# Cause fraction corrected for diagnosis confusion: limits and scaling

## Statement

Scan diagnosis sorts failing logic dies into via opens and metal opens. Let $p$ be the fraction of via opens in the population of failing dies. A die is called "via open" with probability $a$ when its cause is a via open and with probability $b$ when its cause is a metal open. Of $n$ diagnosed dies, $K$ are called via open, and $\hat q=K/n$. With $d=a-b$,

$$\hat p=\frac{\hat q-b}{d},\qquad \operatorname{Var}\hat p=\frac{v}{n},\qquad v=\frac{q(1-q)}{d^2},\qquad q=b+dp .$$

The estimator is unbiased. The variance contains the true call probability $q$. Its unbiased estimate from the data is $\hat q(1-\hat q)/[(n-1)d^2]$ for $n\ge2$.

**Premises.** Each die has one of the two causes and receives one of the two calls. The dies are independent draws from the population, $n$ is fixed beforehand, and $a$ and $b$ are known and the same for all dies of a given cause. The labels are chosen so that $0\le b<a\le1$. A "standard error" is the square root of a variance.

**Two sources of scatter.** The variance per die splits into

$$v=p(1-p)+\frac{p\,a(1-a)+(1-p)\,b(1-b)}{d^2}.$$

The first term is sampling of causes, the second is confusion of calls.

**Crossovers.** The regimes meet at these points:

| Parameter | What becomes equal | Crossover |
|---|---|---|
| $n$ | standard error and $p$ | $n_0=v/p^2$ |
| $n$ | mean squared errors of $\hat q$ and $\hat p$ | $n_\times=q(1-q)(d^{-2}-1)/(q-p)^2$ |
| $p$ near 0 | constant and linear terms of $q(1-q)$ | $p_b=b(1-b)/[d(1-2b)]$, $b<1/2$ |
| $1-p$ near 0 | constant and linear terms of $q(1-q)$ | $r_a=a(1-a)/[d(2a-1)]$, $a>1/2$ |
| $d$, with $a+b=1$ | sampling and confusion terms | $d_c=1/\sqrt{1+4p(1-p)}$ |

## Numbers for via opens and metal opens

The model takes assumed call probabilities $a$ = 0.85 and $b$ = 0.10. In a made-up data set, 100 of 400 failing dies are called via open. Then $\hat q$ = 0.250 and $\hat p$ = 0.200, with an estimated standard error of 0.0289.

For the scaling numbers below, $p$ is set equal to this $\hat p$ unless another value is stated. The sampling term of $v$ is then 0.160 and the confusion term 0.173, so confusion contributes the larger part of the variance. The crossovers are

- $n_0$ = 8.33 dies and $n_\times$ = 58.3 dies, both below the sample size;
- $p_b$ = 0.150, below the estimated fraction;
- $r_a$ = 0.243, below $1-\hat p$;
- $d_c$ = 0.781 for a symmetric diagnosis at the same $p$.

## Dimensional analysis

The quantities $p$, $a$, $b$ and $n$ are pure numbers, so dimensions alone do not restrict $v$. They do restrict the time needed for a study. Let dies be diagnosed at a constant rate $\lambda$, and let $T$ be the time to reach a standard error $s$. Among $T,\lambda,s,p,a,b$ only $T$ and $\lambda$ carry a dimension, so $\lambda T$ must be a function of the pure numbers. Setting $v/n=s^2$ and $n=\lambda T$ gives

$$\lambda T=\frac{q(1-q)}{d^2s^2},$$

before $n$ is rounded up to a whole die. The three variables $p,a,b$ enter through the two combinations $q$ and $d$. At fixed $q$ and $d$, halving $s$ multiplies $T$ by four. At fixed $q$ and $s$, halving $d$ does the same.

For a target $s$ = 0.02 and a rate of 40 dies per day, the model needs 834 dies, or 20.9 days.

## Proof of the estimator and its variance

By the law of total probability, a die is called via open with probability

$$q=pa+(1-p)b=b+dp .$$

The calls are independent, so $K$ is binomial with mean $nq$ and variance $nq(1-q)$. Hence $\hat q$ has mean $q$ and variance $q(1-q)/n$. The map from $\hat q$ to $\hat p$ is linear with slope $1/d$. It sends the mean to $(q-b)/d=p$ and multiplies the variance by $1/d^2$.

For the split, let $X=1$ for a via open and $X=0$ for a metal open, and let $Y=1$ for a via-open call and $Y=0$ otherwise. The law of total variance gives

$$q(1-q)=\operatorname{E}[\operatorname{Var}(Y|X)]+\operatorname{Var}(\operatorname{E}[Y|X]).$$

The first part is $p\,a(1-a)+(1-p)\,b(1-b)$. In the second, $\operatorname{E}[Y|X]=b+dX$, whose variance is $d^2p(1-p)$. Division by $d^2$ gives the stated form.

## Sample size

**Large $n$.** For $0<q<1$ the central limit theorem makes $\sqrt n(\hat p-p)$ tend to a normal variable of variance $v$. The error therefore scales as $n^{-1/2}$. Replacing $q$ by $\hat q$ in the variance formula gives an estimate whose mean is too small by the relative amount $1/n$, because

$$\operatorname{E}[\hat q(1-\hat q)]=q-\left[q^2+\frac{q(1-q)}n\right]=\left(1-\frac1n\right)q(1-q).$$

Dividing by $n-1$ in place of $n$ removes this bias.

**Small $n$.** At $n=1$ the estimate is either $-b/d\le0$ or $(1-b)/d\ge1$. Clipping to the interval from 0 to 1 turns these values into 0 and 1, so the clipped estimate is the uncorrected call and its mean is $q$, not $p$. For any $n$, clipping cannot increase the distance to $p$, since $p$ lies in the interval; the case $n=1$ shows that it can destroy unbiasedness.

The scale for impossible negative estimates is $n_0=v/p^2$, for $p>0$. Cantelli's inequality gives

$$P(\hat p\le0)\le\frac{v/n}{v/n+p^2}=\frac1{1+n/n_0}.$$

For $n\gg n_0$ the bound is $n_0/n-(n_0/n)^2+\dots$; for $n\ll n_0$ it is $1-n/n_0+\dots$ and gives little protection.

As an example, take $p$ = 0.05 and 20 dies. Here $n_0$ = 84.3, far from reached. With $nb$ = 2.0, the estimate is negative when no die or one die is called via open. The binomial probability of this is 0.217, and the bound is 0.808.

**Granularity.** Successive values of $K$ shift $\hat p$ by $1/(nd)$. This step equals the standard error when

$$\frac1{n^2d^2}=\frac{q(1-q)}{nd^2},\qquad n=\frac1{q(1-q)}.$$

The factor $d$ cancels. For the data set's $q$, the crossover is at 5.33 dies. Above it the step is smaller than the standard error.

## When correction lowers the error

The uncorrected fraction $\hat q$, taken as an estimate of $p$, has bias

$$q-p=b-(1-d)p .$$

Its mean squared error is $q(1-q)/n+(q-p)^2$. That of $\hat p$ is $q(1-q)/(nd^2)$. Equating them gives

$$n_\times=\frac{q(1-q)}{(q-p)^2}\left(\frac1{d^2}-1\right),\qquad q\ne p .$$

For $n<n_\times$ the uncorrected fraction has the smaller mean squared error, because its variance lacks the factor $1/d^2$. For $n>n_\times$ its constant bias decides, and the corrected estimate is better.

The root mean squared error of the two estimates is plotted against $n$ for the model's $a$ = 0.85 and $b$ = 0.10, with $p$ fixed at 0.200. The curves cross at $n_\times$ = 58.3 dies. Beyond the crossing, the uncorrected fraction levels off at its bias of 0.0500, while the error of $\hat p$ keeps falling as $n^{-1/2}$.

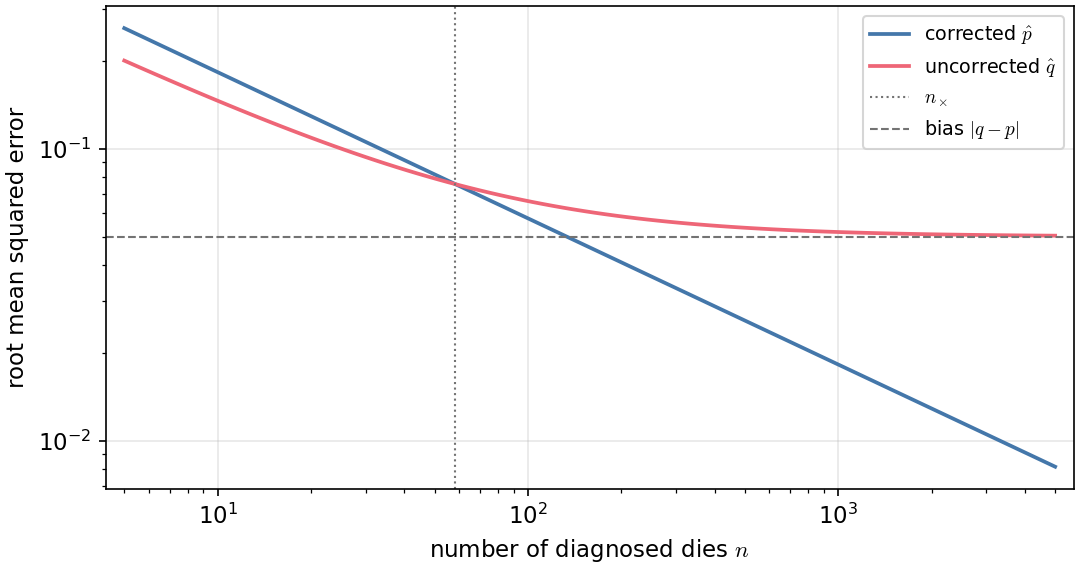

If $d<1$, the bias vanishes at $p=b/(1-d)$. For $b>0$ and $a<1$ this value lies strictly between 0 and 1, and $q(1-q)>0$ there. Under these conditions $n_\times$ grows as $(q-p)^{-2}$ when $p$ approaches the value, and at the value itself $\hat q$ is unbiased and has the smaller variance for every $n$. In the model this balance lies at $p$ = 0.400. At the estimated fraction the bias is 0.0500.

## Cause fraction

**Small $p$.** Inserting $q=b+dp$ gives the finite expansion

$$v=\frac{b(1-b)}{d^2}+\frac{1-2b}{d}\,p-p^2 .$$

For $b>0$ the leading term is a constant floor: metal opens called via open scatter even when no via opens exist. For $b<1/2$, the linear term equals the floor at $p_b=b(1-b)/[d(1-2b)]$.

The effect on sample size is clearest at a fixed relative standard error $\rho$, meaning $v/n=\rho^2p^2$:

$$n\rho^2=\frac{b(1-b)}{d^2p^2}+\frac{1-2b}{dp}-1 .$$

Well below $p_b$ the sample size scales as $p^{-2}$. If $b=0$ the first term is absent and the small-$p$ law is $p^{-1}$. For small positive $b$, this $p^{-1}$ law appears in the window $p_b\ll p\ll1$.

For $\rho$ = 0.2, the model gives the following values, with $n$ not yet rounded up:

| $p$ | First term | Second term | $n$ |
|---|---|---|---|
| 0.01 | 1600 | 107 | 4.26 × 10⁴ |
| 0.05 | 64 | 21.3 | 2110 |
| 0.5 | 0.640 | 2.13 | 44.3 |

The first term is the larger one in the first two rows and the smaller one in the third, in agreement with $p_b$.

**Large $p$.** Write $r=1-p$, so that $q=a-dr$. Then

$$v=\frac{a(1-a)}{d^2}+\frac{2a-1}{d}\,r-r^2 .$$

Now the floor comes from via opens that are missed. For $a>1/2$ the constant and linear terms meet at $r_a=a(1-a)/[d(2a-1)]$.

**Between the ends.** The product $q(1-q)$ has its maximum $1/4$ at $q=1/2$. If $b\le1/2\le a$, this point is reached at $p=(1/2-b)/d$, and

$$\operatorname{Var}\hat p\le\frac1{4nd^2}$$

for every $p$. In the model the maximum lies at $p$ = 0.533, where $v$ = 0.444.

## Call probabilities

**Small $b$.** With $a$ and $p$ fixed and $a>0$, differentiation of $v$ at $b=0$ uses $\partial q/\partial b=1-p$ and $\partial d/\partial b=-1$:

$$v=\frac{p(1-ap)}a+\frac{1+p-2ap}{a^2}\,b+O(b^2).$$

For $0<p<1$ the first correction equals the leading term at

$$b_\times=\frac{ap(1-ap)}{1+p-2ap}.$$

As $p\to0$, $b_\times\to ap$ to leading order. The tolerable false-call probability therefore shrinks in proportion to the sought fraction. The model has $b_\times$ = 0.164, above its value of $b$.

**Large $a$.** Exchange the names of the two causes: $p\to1-p$, $a\to1-b$, $b\to1-a$. This leaves $d$ and $v$ unchanged. Applied to the previous expansion, with $\alpha=1-a$ and $b<1$, it gives

$$v=\frac{(1-p)[b+(1-b)p]}{1-b}+\frac{p+2b(1-p)}{(1-b)^2}\,\alpha+O(\alpha^2).$$

The two terms are equal at

$$\alpha_\times=\frac{(1-b)(1-p)[b+(1-b)p]}{p+2b(1-p)},$$

which is 0.560 in the model, above its miss probability of 0.150.

**Both errors small.** For $\alpha=1-a$ and $b$ of the same small order, the split of $v$ gives at once

$$v=p(1-p)+p\alpha+(1-p)b+\text{second-order terms}.$$

The factor $1/d^2$ changes the confusion term first at second order. Sampling dominates while $p\alpha+(1-p)b\ll p(1-p)$.

**Poor discrimination.** The remaining limits, $b$ rising to $a$ or $a$ falling to $b$, are both $d\to0$. Let $w=(a+b)/2$ be held fixed, with $0<w<1$. Then $q=w+d(p-1/2)$ and

$$v=\frac{w(1-w)}{d^2}+\frac{(1-2w)(p-\tfrac12)}d-\left(p-\tfrac12\right)^2 .$$

The leading sample size scales as $d^{-2}$. The first correction is smaller by one power of $d$ and vanishes for $w=1/2$. To leading order the standard error reaches 1, the full width of the possible range of $p$, at $d=\sqrt{w(1-w)/n}$. For the model's $w$ and sample size this is $d$ = 0.0250.

For the symmetric case $w=1/2$, both $a(1-a)$ and $b(1-b)$ equal $(1-d^2)/4$. The sampling and confusion terms are equal when

$$p(1-p)=\frac{1-d^2}{4d^2},\qquad d_c=\frac1{\sqrt{1+4p(1-p)}}.$$

For $d<d_c$ confusion gives the larger part of the variance; for $d>d_c$ sampling does. At $p=1/2$ the crossover is $1/\sqrt2$. It moves to 1 as $p$ approaches either end.

## The limit set by known call probabilities

Suppose the correction uses $a+\delta_a$ and $b+\delta_b$, while the dies follow $a$ and $b$. The mean estimate is then $(dp-\delta_b)/(d+\delta_a-\delta_b)$, and its bias is

$$B=-\frac{p\,\delta_a+(1-p)\,\delta_b}{d+\delta_a-\delta_b},$$

provided the denominator is positive. This bias does not depend on $n$. The standard error is $\sqrt{q(1-q)/n}$ divided by the same denominator. The two have equal size at

$$n_c=\frac{q(1-q)}{[p\,\delta_a+(1-p)\,\delta_b]^2},$$

if the bracket is nonzero. Below $n_c$ the random error is larger and more dies reduce the total error. Far above $n_c$ the root mean squared error tends to $|B|$:

$$\sqrt{B^2+\frac{B^2n_c}{n}}=|B|\left(1+\frac{n_c}{2n}+\dots\right).$$

With assumed errors $\delta_a$ = 0.03 and $\delta_b$ = 0.02, the model has $B$ = −0.0289 and $n_c$ = 387 dies. The data set lies above this crossover, so the bias exceeds the standard error. In the limit $\delta_a,\delta_b\to0$ the bias vanishes, and the variance law of the opening statement describes the whole mean squared error.